**The half-Fourier formula for resonance Raman scattering and the overlaps of displaced oscillators**

**1. Premises and conventions**

A molecule has a lower electronic state g and an upper electronic state e, with nuclear Hamiltonians H_g and H_e. The derivation rests on these premises.

(a) Nuclear motion follows the Born–Oppenheimer potentials, and the light field alone couples g to e. The molecule has a fixed orientation.

(b) The field is E(t) = E₀ cos ω_L t along the axis σ, and the interaction is −μ_σ E(t). It is treated to first order.

(c) Of the two parts of the field, the one varying as exp(−iω_L t) is kept, and it acts on the initial state. This retains the resonant term of the polarizability. The antiresonant term is omitted.

(d) The amplitude in the upper state decays as exp(−Γt/ħ), with one energy Γ > 0 for all its vibrational levels. The population therefore decays as exp(−2Γt/ħ).

The vibrational states of g satisfy H_g|i⟩ = ħω_i|i⟩ and H_g|f⟩ = ħω_f|f⟩. The electronic transition moment M_ρ = ⟨g|μ_ρ|e⟩ is taken real and may at first depend on the nuclear coordinates. The indices ρ and σ denote the components of the induced moment and of the field.

**2. The amplitude on the upper surface**

Let |χ(t)⟩ be the first-order nuclear state on the upper surface. Projecting the Schrödinger equation on the electronic state e gives, under premises (a) to (d),

iħ d|χ⟩/dt = (H_e − iΓ)|χ⟩ − (E₀/2) exp[−i(ω_L + ω_i)t] M_σ|i⟩.  (1)

The field has acted since the remote past, and Γ > 0 removes any earlier amplitude. The solution is therefore

|χ(t)⟩ = (i/ħ)(E₀/2) ∫_{−∞}^{t} dt′ exp[−i(H_e − iΓ)(t − t′)/ħ] exp[−i(ω_L + ω_i)t′] M_σ|i⟩.  (2)

Differentiating (2) confirms this. The upper limit yields the source term of (1), and the exponential yields the term with H_e − iΓ.

Put τ = t − t′. Then exp[−i(ω_L + ω_i)t′] = exp[−i(ω_L + ω_i)t] exp[i(ω_L + ω_i)τ], and the first factor leaves the integral:

|χ(t)⟩ = (E₀/2) exp[−i(ω_L + ω_i)t] |R⟩,

|R⟩ = (i/ħ) ∫₀^∞ dτ exp[i(ω_L + ω_i)τ − Γτ/ħ] exp(−iH_eτ/ħ) M_σ|i⟩.  (3)

The final state evolves as exp(−iω_f t)|f⟩. The transition moment from |χ(t)⟩ to this state is

exp(iω_f t)⟨f|M_ρ|χ(t)⟩ = (E₀/2) α_fi exp(−iω_s t), with ω_s = ω_L + ω_i − ω_f.  (4)

This defines the transition polarizability α_fi = ⟨f|M_ρ|R⟩. Inserting (3) and renaming τ as t gives the Lee–Heller half-Fourier formula:

**α_fi = (i/ħ) ∫₀^∞ dt ⟨f|M_ρ exp(−iH_e t/ħ) M_σ|i⟩ exp[i(ω_L + ω_i)t − Γt/ħ].**  (5)

The matrix element in (5) is bounded in time, because exp(−iH_e t/ħ) conserves the norm. The factor exp(−Γt/ħ) then makes the integral converge.

**3. Equivalence with the sum over states**

Let H_e|v⟩ = E_v|v⟩, and insert the complete set |v⟩ in (5). For each v the time integral is elementary. With δ_v = ω_L + ω_i − E_v/ħ,

(i/ħ) ∫₀^∞ dt exp(iδ_v t − Γt/ħ) = (i/ħ)/(Γ/ħ − iδ_v) = 1/(−ħδ_v − iΓ).

Hence

α_fi = Σ_v ⟨f|M_ρ|v⟩⟨v|M_σ|i⟩ / (E_v − ħω_i − ħω_L − iΓ).  (6)

This is the resonant term of the Kramers–Heisenberg–Dirac expression. The sign of iΓ belongs to the time factor exp(−iω_L t) chosen in (c). For a continuous part of the spectrum the sum is replaced by an integral over v.

**4. Displaced harmonic modes**

Three further premises specify the molecule.

(e) The Condon approximation holds: M_ρ and M_σ are constants.

(f) Both potentials are harmonic and separable in the same normal coordinates, with the same frequencies ω_k. They differ in the positions of their minima.

(g) The initial state is the vibrational ground state |0⟩ of g.

With dimensionless coordinates q_k and momenta p_k, [q_k, p_k] = i, and with the minimum of the lower potential as the zero of energy,

H_g = Σ_k ħω_k (p_k² + q_k²)/2,

H_e = E₀₀ + Σ_k h_k, where h_k = ħω_k [p_k² + (q_k − Δ_k)²]/2.  (7)

The zero-point energies of the two states are equal. The difference of the minima, E₀₀ = ħω₀₀, is therefore also the energy of the 0–0 transition.

Define d_k = Δ_k/√2 and the Huang–Rhys factor S_k = d_k² = Δ_k²/2. For one mode, drop the index k and use q = (a + a†)/√2 and p = (a − a†)/(i√2), with [a, a†] = 1. Then (p² + q²)/2 = a†a + 1/2, Δq = d(a + a†) and Δ²/2 = d². Expanding the square in (7) gives

h = ħω[a†a + 1/2 − d(a + a†) + d²] = ħω[(a† − d)(a − d) + 1/2].  (8)

**5. The moving state and its overlaps**

The state |ψ(t)⟩ = exp(−iht/ħ)|0⟩ is sought in the form

|ψ(t)⟩ = exp[g(t) + z(t)a†]|0⟩, with g(0) = z(0) = 0.  (9)

From a(a†)ⁿ|0⟩ = n(a†)ⁿ⁻¹|0⟩, summation of the exponential series gives a exp(za†)|0⟩ = z exp(za†)|0⟩. In h the operator a stands to the right, so it may be replaced by z when h acts on (9). The Schrödinger equation iħ d|ψ⟩/dt = h|ψ⟩ becomes

i(dg/dt + a† dz/dt)|ψ⟩ = ω[(a† − d)(z − d) + 1/2]|ψ⟩.

It is satisfied when the coefficients of a† and the constants agree separately:

i dz/dt = ω(z − d),
i dg/dt = ω[1/2 − d(z − d)].  (10)

The first equation with z(0) = 0 has the solution

z(t) = d[1 − exp(−iωt)].  (11)

Thus z − d = −d exp(−iωt), and the second equation becomes dg/dt = −iω/2 − iωS exp(−iωt). Integration from 0 to t gives

g(t) = −iωt/2 − S[1 − exp(−iωt)].  (12)

The form (9) with these functions obeys the Schrödinger equation and the initial condition, so it is the required state. Since exp(za†)|0⟩ = Σ_n (zⁿ/√n!)|n⟩, the overlap with the nth level of the lower oscillator is

⟨n|ψ(t)⟩ = (dⁿ/√n!) [1 − exp(−iωt)]ⁿ exp{−S[1 − exp(−iωt)]} exp(−iωt/2).  (13)

For odd n, the sign of dⁿ depends on the direction chosen for q. Reversing q replaces d by −d and multiplies |n⟩ by (−1)ⁿ. For d > 0 this turns the product dⁿ[1 − exp(−iωt)]ⁿ into Sⁿᐟ²[exp(−iωt) − 1]ⁿ. The two forms give the same |α_fi|².

The squared modulus of (13) checks the normalization. Here |z|²/2 = S(1 − cos ωt), while the real part of g is −S(1 − cos ωt) = −|z|²/2. Therefore

|⟨n|ψ(t)⟩|² = exp(−|z|²) |z|²ⁿ/n!,

which is a Poisson distribution with mean |z|² and sum 1.

**6. The polarizability of the displaced-mode model**

The operators h_k of different modes commute, and the states |0⟩ and |f⟩ = |n₁, n₂, …⟩ are products. The matrix element of exp(−iH_e t/ħ) is therefore exp(−iω₀₀t) times the product of the overlaps (13). The initial frequency is ω_i = Σ_k ω_k/2, so exp(iω_i t) cancels all factors exp(−iω_k t/2). Equation (5) becomes

**α_n0 = (iM_ρM_σ/ħ) ∫₀^∞ dt exp[i(ω_L − ω₀₀)t − Γt/ħ] Π_k (d_k^{n_k}/√n_k!) [1 − exp(−iω_k t)]^{n_k} exp{−S_k[1 − exp(−iω_k t)]}.**  (14)

Two consequences follow directly. If d_k = 0, every final state with n_k ≥ 1 has zero amplitude, and for n_k = 0 the factor of mode k is 1. If d_k ≠ 0, the factor for n_k ≥ 1 vanishes at t = 0 and starts as (id_kω_k t)^{n_k}/√n_k!. The Raman amplitude for such a state arises from motion on the upper surface.

The integral can be turned into sums. Let A(ω_L) denote α₀₀, the amplitude with all n_k = 0. For two modes, s and b, expand each exponential as

exp[S_k exp(−iω_k t)] = Σ_m (S_k^m/m!) exp(−imω_k t).

The double series multiplied by exp(−Γt/ħ) is absolutely integrable, so it may be integrated term by term. With the integral of Section 3,

A(ω_L) = M_ρM_σ exp(−S_s − S_b) Σ_l Σ_m (S_s^l S_b^m/(l! m!)) / (ħω₀₀ + lħω_s′ + mħω_b − ħω_L − iΓ),  (15)

where l and m run from 0 to ∞, and ω_s′ is the frequency of mode s, primed to distinguish it from the scattered frequency ω_s.

For a final state with n quanta in mode k and none in the other, expand [1 − exp(−iω_k t)]ⁿ by the binomial theorem. A factor exp(−ijω_k t) in the integrand has the same effect as replacing ω_L by ω_L − jω_k. Hence

α_n0 = (d_kⁿ/√n!) Σ_{j=0}^{n} (−1)^j [n!/(j!(n − j)!)] A(ω_L − jω_k).  (16)

The fundamental is the difference of two shifted elastic amplitudes, and the first overtone is a second difference:

α₁₀ = d_k[A(ω_L) − A(ω_L − ω_k)],
α₂₀ = (S_k/√2){[A(ω_L) − A(ω_L − ω_k)] − [A(ω_L − ω_k) − A(ω_L − 2ω_k)]}.  (17)

**7. Numerical illustration: a model of H₂O excited at 165 nm**

The laser wavelength 165 nm lies in the first continuum of H₂O. The model represents this continuum by broadened levels of a displaced harmonic potential. Its results belong to the model and are not measured properties of H₂O.

The upper potential is assumed to be unchanged by exchange of the two H atoms. Its slope along the antisymmetric stretch then vanishes at a symmetric geometry, so this mode has d = 0 and contributes the factor 1 to (14). The symmetric stretch s and the bend b remain.

Energies are given as wavenumbers ν̃ = energy/(hc). The assumed parameters are:

- 0–0 transition: ν̃_e = 54000 cm⁻¹
- Stretch: ν̃_s = 3600 cm⁻¹ and S_s = 1.5
- Bend: ν̃_b = 1600 cm⁻¹ and S_b = 0.5
- Damping: Γ/(hc) = 2000 cm⁻¹

Both displacements are taken positive. The full width 2Γ exceeds the spacing of the stretch levels, so neighbouring levels overlap. The upper amplitude decays with the time constant ħ/Γ = 2.65 fs. After one full stretch period its damping factor is 0.0305.

The laser wavenumber is ν̃_L = 60606 cm⁻¹. In units of the stretch quantum, the detuning from the 0–0 transition is

x = (ν̃_L − ν̃_e)/ν̃_s = 1.84.

Define the dimensionless amplitude ā = hcν̃_s α/(M_ρM_σ). Equations (15) to (17) give

- stretch fundamental: |ā| = 0.470
- first stretch overtone: |ā| = 0.359
- bend fundamental: |ā| = 0.0862

Direct integration of (14) over time gives the same three magnitudes.

The modulus of the integrand in (14), damping included, is plotted against time for the three final states, with ν̃_s = 3600 cm⁻¹, ν̃_b = 1600 cm⁻¹, S_s = 1.5, S_b = 0.5 and Γ/(hc) = 2000 cm⁻¹. All three curves start from zero, rise as the state moves on the upper surface, and then decay. The stretch overtone starts more slowly than the stretch fundamental and peaks later.

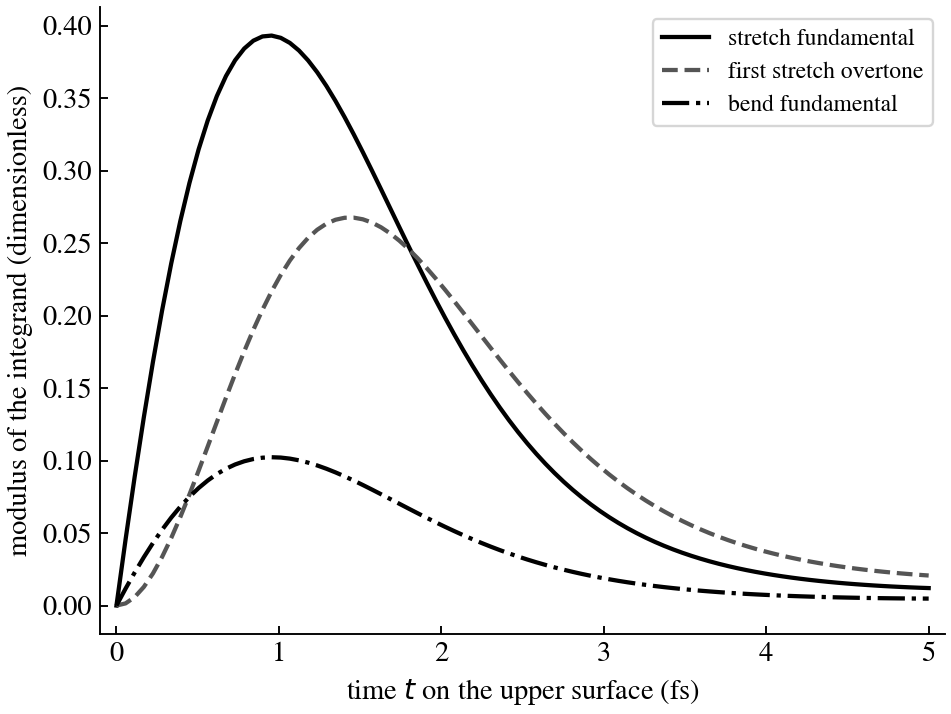

By the classical dipole law, a moment oscillating at ω_s radiates a power proportional to ω_s⁴|α|². The scattered wavenumber is ν̃_L less the vibrational energy left in the molecule. All three transitions share the factor M_ρM_σ, which cancels in the ratios:

P(first stretch overtone)/P(stretch fundamental) = [(ν̃_L − 2ν̃_s)/(ν̃_L − ν̃_s)]⁴ |α₂₀/α₁₀|² = **0.448**,

P(bend fundamental)/P(stretch fundamental) = [(ν̃_L − ν̃_b)/(ν̃_L − ν̃_s)]⁴ |α₀₁/α₁₀|² = **0.0386**.

Here the first index of α counts stretch quanta and the second counts bend quanta.